\section*{Schwinger variational principle and its separable-potential equivalent}

\subsection*{Premises and conventions}
A particle of mass $m$ and energy $(\hbar^2/m)\,k^2/2$ moves in a real central potential $V(r)=(\hbar^2/m)\,U(r)/2$ with $|U(r)|\le Ce^{-\mu r}/r$, where $C,\mu>0$, and $U$ is not identically zero. The regular radial function obeys
\begin{equation}
u''+\left[k^2-\frac{l(l+1)}{r^2}-U\right]u=0,\qquad u\to\sin\theta+\tan\delta\,\cos\theta,\quad \theta=kr-\tfrac{l\pi}{2},
\label{ode}
\end{equation}
with $\cos\delta\ne0$. The free solutions are $\hat\jmath=kr\,j_l(kr)\to\sin\theta$ and $\hat n=kr\,n_l(kr)\to-\cos\theta$. With $r_<$ and $r_>$ the smaller and larger of $r,r'$, put
\begin{equation}
G(r,r')=\hat\jmath(r_<)\,\hat n(r_>)/k .
\label{green}
\end{equation}
Trial functions are real with $u/r$ bounded. Radial integrals run from $0$ to $\infty$, and denominators are taken to be nonzero.

\subsection*{Statements}
\textbf{1. Variational principle.} For $\tan\delta\neq0$ the functional
\begin{equation}
[\tan\delta]=-\frac1k\,\frac{N^2}{D},\quad N=\int\hat\jmath Uu\,dr,\quad D=\int uUu\,dr-\iint uU\,G\,Uu\,dr\,dr'
\label{schwinger}
\end{equation}
does not depend on the normalisation of $u$, equals $\tan\delta$ at the exact $u$, and is stationary there.

\textbf{2. Basis form.} Let $T=V+VG_0T$ with a free Green operator $G_0$, and let this equation be uniquely solvable. In a finite basis $|i\rangle$ the principle gives
\begin{equation}
T_B=\sum_{ij}V|i\rangle\,(M^{-1})_{ij}\,\langle j|V,\qquad M_{ij}=\langle i|V-VG_0V|j\rangle .
\label{tb}
\end{equation}
This is the exact $T$ of the separable potential
\begin{equation}
V_B=\sum_{ij}V|i\rangle\,(v^{-1})_{ij}\,\langle j|V,\qquad v_{ij}=\langle i|V|j\rangle ,
\label{vb}
\end{equation}
provided $v$ and $M$ are invertible.

\textbf{3. Bounds.} For $l=0$, $k\to0$ and $a=-\lim\tan\delta/k$, the functional becomes
\begin{equation}
[a]=\frac{\left(\int rUw\,dr\right)^2}{S[w,w]},\quad S[f,g]=\int fUg\,dr+\iint f(r)U(r)\,r_<\,U(r')g(r')\,dr\,dr' .
\label{afun}
\end{equation}
If $U\ge0$, then $[a]\le a$. If $U\le0$ and
\begin{equation}
\tau^2=\iint|U(r)|\,r_<^2\,|U(r')|\,dr\,dr'<1,
\label{tau}
\end{equation}
then $[a]\ge a$.

\subsection*{Proof of statement 1}
The Wronskian $\hat\jmath\hat n'-\hat\jmath'\hat n$ is constant, and its asymptotic value is $k(\sin^2\theta+\cos^2\theta)=k$. Hence $\partial_rG$ jumps by $1$ at $r=r'$, and
\begin{equation}
\left[\partial_r^2+k^2-l(l+1)/r^2\right]G=\delta(r-r').
\end{equation}
For the exact $u$ the function $u-\int GUu\,dr'$ therefore solves the free equation. It vanishes at $r=0$, so it is $c\,\hat\jmath$. At large $r$ the integral tends to $\hat n\,N/k=-\cos\theta\,N/k$. Comparing the coefficients of $\sin\theta$ and $\cos\theta$ with \eqref{ode} gives $c=1$ and
\begin{equation}
u=\hat\jmath+\int GUu\,dr',\qquad \tan\delta=-\frac1k\int\hat\jmath Uu\,dr .
\label{ls}
\end{equation}
Multiplying the first relation by $uU$ and integrating gives $D=N$, so $-N^2/(kD)=-N/k=\tan\delta$. Replacing $u$ by $cu$ multiplies $N^2$ and $D$ by $c^2$, which leaves the ratio unchanged.

Since $G$ is symmetric, \eqref{ls} gives at the exact $u$, for a variation $\eta$,
\begin{equation}
\delta D=2\int\eta\,U\left(u-\int GUu\,dr'\right)dr=2\int\eta\,U\hat\jmath\,dr=2\,\delta N .
\end{equation}
With $D=N$ it follows that
\begin{equation}
\delta\!\left(\frac{N^2}{D}\right)=\frac{2\,\delta N}{D}\,N-\frac{N^2\,\delta D}{D^2}=2\,\delta N-2\,\delta N=0 .
\end{equation}

\subsection*{Proof of statement 2}
For fixed free states $\phi,\phi'$ consider the bilinear form of the principle,
\begin{equation}
F[\chi,\psi]=\langle\phi'|V|\psi\rangle+\langle\chi|V|\phi\rangle-\langle\chi|V-VG_0V|\psi\rangle .
\end{equation}
Independent variations of $\chi$ and $\psi$ give
\begin{equation}
(V-VG_0V)|\psi\rangle=V|\phi\rangle,\qquad \langle\chi|(V-VG_0V)=\langle\phi'|V .
\end{equation}
The first condition says that $V|\psi\rangle$ obeys the equation of $T|\phi\rangle$. The two are therefore equal, and the stationary value is $\langle\phi'|V|\psi\rangle=\langle\phi'|T|\phi\rangle$.

Now restrict both states to the basis, with $|\psi\rangle=\sum_jc_j|j\rangle$. Variation of the coefficients of $\chi$ gives $\sum_jM_{ij}c_j=\langle i|V|\phi\rangle$. The terms containing $\chi$ then cancel, and
\begin{equation}
F=\sum_i\langle\phi'|V|i\rangle c_i=\sum_{ij}\langle\phi'|V|i\rangle(M^{-1})_{ij}\langle j|V|\phi\rangle ,
\end{equation}
which is \eqref{tb}.

Next solve $T=V_B+V_BG_0T$. Its right side has the form $\sum_iV|i\rangle\langle t_i|$ with
\begin{equation}
\langle t_i|=\sum_j(v^{-1})_{ij}\Big(\langle j|V+\sum_k\langle j|VG_0V|k\rangle\langle t_k|\Big).
\end{equation}
Multiplication by $v$ and collection of the terms in $t$ give $\sum_kM_{jk}\langle t_k|=\langle j|V$. Thus $\langle t_i|=\sum_j(M^{-1})_{ij}\langle j|V$, and $T=T_B$.

In the radial problem $V$ and $G_0$ are replaced by $U$ and $G$. Then \eqref{ls} reads $\tan\delta=-\langle\hat\jmath|T|\hat\jmath\rangle/k$, and \eqref{tb} with one basis function reproduces \eqref{schwinger}.

\subsection*{Proof of statement 3}
For $l=0$, $\hat\jmath/k=\sin(kr)/k\to r$ and $G=-\sin(kr_<)\cos(kr_>)/k\to-r_<$. The magnitudes are bounded by $r$ and $r_<$, so the limits may be taken under the integrals. Dividing \eqref{schwinger} by $-k$ gives \eqref{afun}.

The form $S$ has a definite sign in both cases. From $r_<=\int_0^\infty\Theta(r-t)\Theta(r'-t)\,dt$, with $\Theta$ the unit step,
\begin{equation}
\iint h(r)\,r_<\,h(r')\,dr\,dr'=\int_0^\infty\left(\int_t^\infty h\,dr\right)^2dt\ge0 .
\label{square}
\end{equation}
For $U\ge0$ this gives $S[f,f]\ge\int Uf^2dr$. For $U\le0$ put $g=|U|^{1/2}f$. The Cauchy--Schwarz inequality in the two variables $r,r'$ gives
\begin{equation}
-S[f,f]=\int g^2dr-\iint g\,|U|^{1/2}r_<|U|^{1/2}g\,dr\,dr'\ge(1-\tau)\int|U|f^2dr .
\label{neg}
\end{equation}

The regular zero-energy solution of $w''=Uw$ tends to $Ar+B$. Since $\partial_r^2(-r_<)=\delta(r-r')$, the function $w+\int r_<Uw\,dr'$ has zero second derivative and vanishes at $r=0$. It therefore equals $Ar$. If $A$ were zero, multiplication by $wU$ and integration would give $S[w,w]=0$, which the two inequalities exclude. So $w$ can be normalised to $w\to r-a$, and
\begin{equation}
w+\int r_<Uw\,dr'=r,\qquad a=\int rUw\,dr .
\label{zero}
\end{equation}
For a trial function $w_t$ this yields $S[w_t,w]=\int rUw_t\,dr$ and $S[w,w]=a$.

For $U\ge0$ the Cauchy--Schwarz inequality for $S$ reads $S[w_t,w]^2\le S[w_t,w_t]\,a$, hence $[a]\le a$. For $U\le0$ with $\tau<1$ it holds for $-S$ and reads $S[w_t,w]^2\le(-S[w_t,w_t])(-a)$. Division by $-S[w_t,w_t]>0$ gives $-[a]\le-a$, hence $[a]\ge a$.

\subsection*{Illustration: electron on the static hydrogen atom}
The proton is fixed, the atom stays in its $1s$ state, and exchange is omitted. Lengths are in $a_0$ and energies in hartree, so $V=U/2$. The density $e^{-2r}/\pi$ gives
\begin{equation}
V=-\frac1r+\frac1r\int_0^r4r'^2e^{-2r'}dr'+\int_r^\infty4r'e^{-2r'}dr'=-\left(1+\frac1r\right)e^{-2r}.
\end{equation}
Here $U\le0$, so \eqref{tau} has to be checked. With $\int_0^rr'^2|U|\,dr'=1-(1+r)^2e^{-2r}$,
\begin{equation}
\tau^2=4\int_0^\infty\frac{1+r}{r}\left[e^{-2r}-(1+r)^2e^{-4r}\right]dr=4\ln2-\frac{15}{8}.
\end{equation}
This is 0.898, which is less than 1. Every trial value is therefore an upper bound to $a$.

The trial wave function $e^{-\alpha r}$ has the radial form $w=re^{-\alpha r}$. With $s=2+\alpha$,
\begin{equation}
\int rUw\,dr=-2\int(r^2+r)e^{-sr}dr=-\frac{2(s+2)}{s^3},\qquad \int wUw\,dr=-\frac{s}{2(s-1)^3}.
\end{equation}
For the double integral, $\int_t^\infty Uw\,dr=-2e^{-st}\left[t/s+(s+1)/s^2\right]$. Squaring and integrating as in \eqref{square} gives $(2s^2+6s+5)/s^5$. Hence
\begin{equation}
[a](\alpha)=\frac{4(s+2)^2/s^6}{(2s^2+6s+5)/s^5-s/[2(s-1)^3]} .
\end{equation}
The derivative with respect to $\alpha$ vanishes at $\alpha=$ 0.620 $a_0^{-1}$, where $[a]$ is −9.08 $a_0$, or −0.480 nm.

A basis of two functions, $w_1=r$ and $w_2=re^{-r}$, tests this value. With $b_i=\int rUw_i\,dr$ and $S_{ij}=S[w_i,w_j]$, the basis form gives $[a]=\sum_{ij}b_i(S^{-1})_{ij}b_j$. The diagonal elements follow from the formulas above with $\alpha=0$ and $\alpha=1$. The off-diagonal element is
\begin{equation}
S_{12}=-2\int_0^\infty(r^2+r)e^{-3r}dr+4\int_0^\infty e^{-5t}\left(\frac t2+\frac34\right)\left(\frac t3+\frac49\right)dt=-0.0175.
\end{equation}
The result is −9.43 $a_0$. It is again an upper bound, and it is lower than the single-exponential value by 0.350 $a_0$. The exact scattering length of this static model lies at or below the two-function value.

$\alpha$ is varied from 0 to 2 $a_0^{-1}$ in the plot of the single-exponential bound $[a](\alpha)$ for $l=0$ and $k\to0$, with the two-function value as a horizontal line. The bound is lowest at $\alpha=$ 0.620 $a_0^{-1}$ and weakens on both sides, rising to −4.57 $a_0$ for the constant trial wave function, $\alpha=0$. Even at its minimum the curve stays above the two-function value.

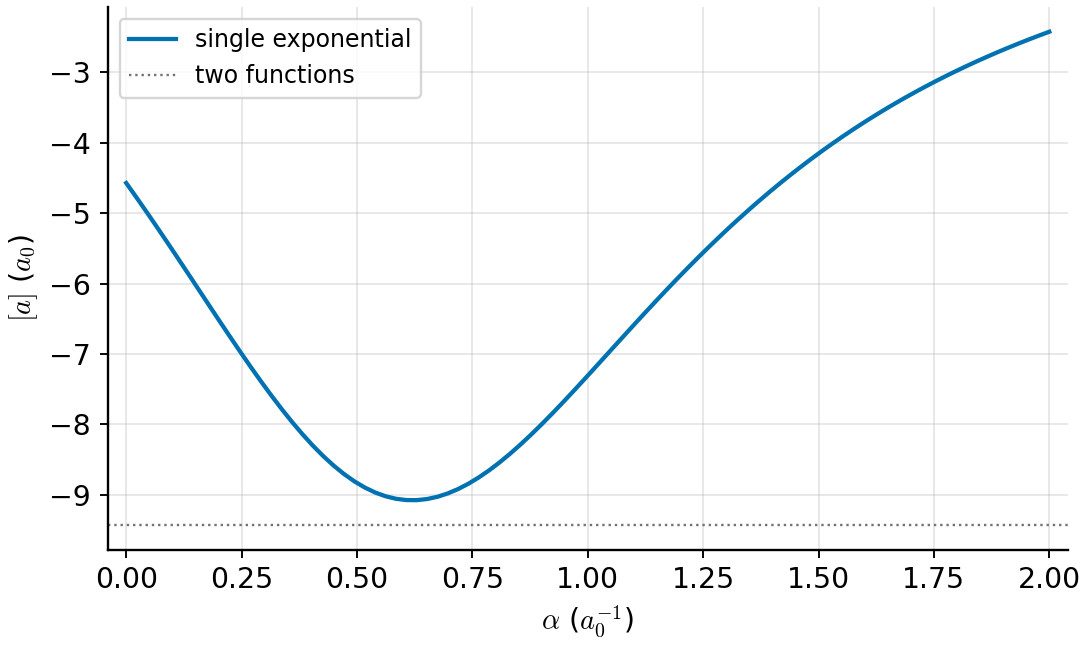

